# Reading a corner weight from the lean of a contour

In the linear tetrahedron method, a band energy inside a cell of the Brillouin zone is interpolated as $\sum_i\lambda_i e_i$, where $e_i$ are the corner energies and $\lambda_i$ the barycentric coordinates. At zero temperature, the occupied fraction $n_T$ is the volume share below the Fermi energy $E$. Here three corners of a model cell are held fixed, while $e_2$ and $E$ vary.

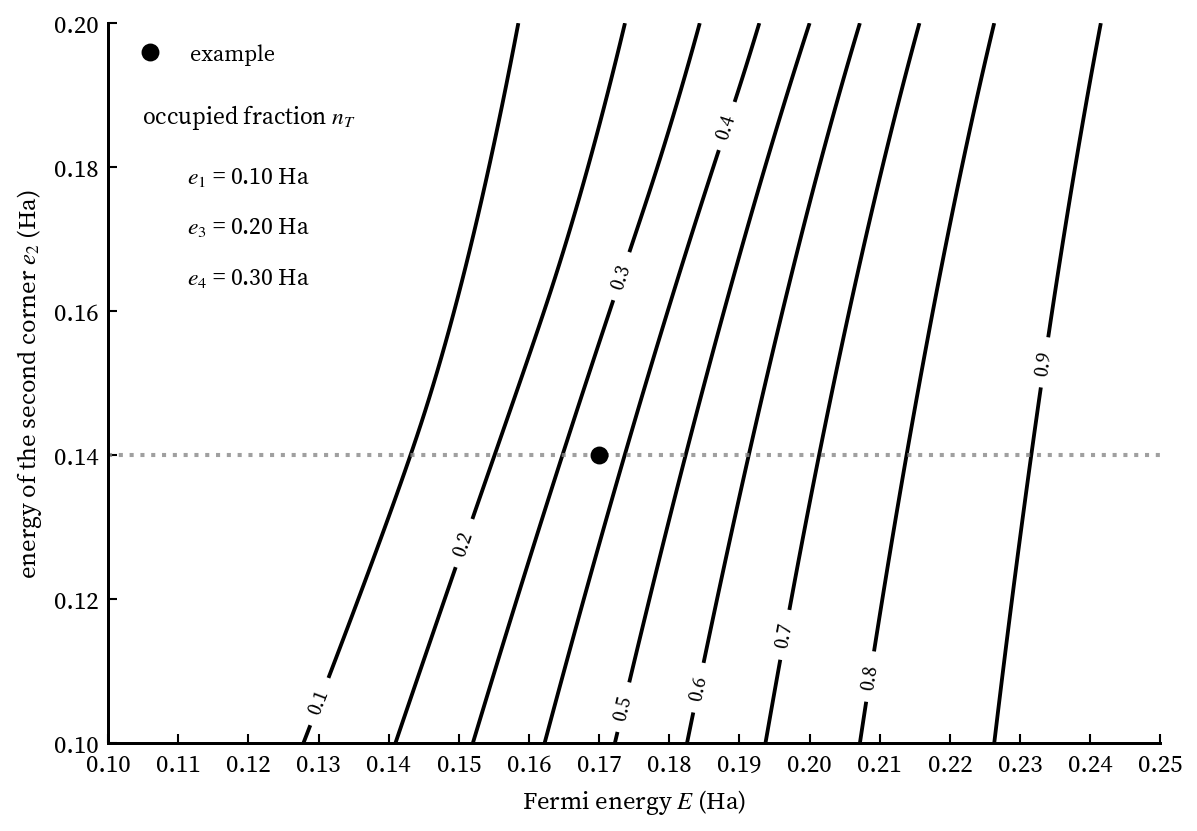

## Why the contours lean

Raise $e_2$ by $\delta e_2$. The energy at each point rises by $\lambda_2\,\delta e_2$, so the occupied region shrinks. To restore $n_T$, the Fermi energy must rise by the average of this shift over the planar cut where the energy equals $E$:

$$\left(\frac{\partial E}{\partial e_2}\right)_{n_T}=\langle\lambda_2\rangle_{\rm cut}.$$

A contour's horizontal run divided by its vertical rise is therefore the mean $\lambda_2$ on the cut.

Follow the leftmost contour upward. Once $e_2$ exceeds $E$, the cut is a triangle around corner 1, and only one of its vertices has $\lambda_2\neq0$. The mean is $(E-e_1)/[3(e_2-e_1)]$, which falls along the contour: the line steepens. At the far right, the triangle surrounds corner 4 and the mean is $(e_4-E)/[3(e_4-e_2)]$. It vanishes as the cell fills, hence the steep last contour.

## A weight's response at the dot

The integration weight of corner 2, $w_2$, is the integral of $\lambda_2$ over the occupied region, divided by the cell volume. Raising $E$ adds a thin layer at the cut, so

$$\frac{dw_2}{dE}=\langle\lambda_2\rangle_{\rm cut}\,\frac{dn_T}{dE}.$$

Both factors can be read near the dot. From bottom to top, the contour just to its right runs about 0.031 Ha sideways for a rise of 0.10 Ha, giving $\langle\lambda_2\rangle_{\rm cut}\approx0.31$. On the dotted line, divide 0.1 by the distance between the two crossings that flank the dot: $dn_T/dE\approx11\ {\rm Ha}^{-1}$. Their product is $dw_2/dE\approx3.4\ {\rm Ha}^{-1}$.

Corner 2 thus takes more than a quarter of each newly occupied layer here. Since every weight ends at $1/4$ in a full cell, steeper contours elsewhere on the dotted line must compensate.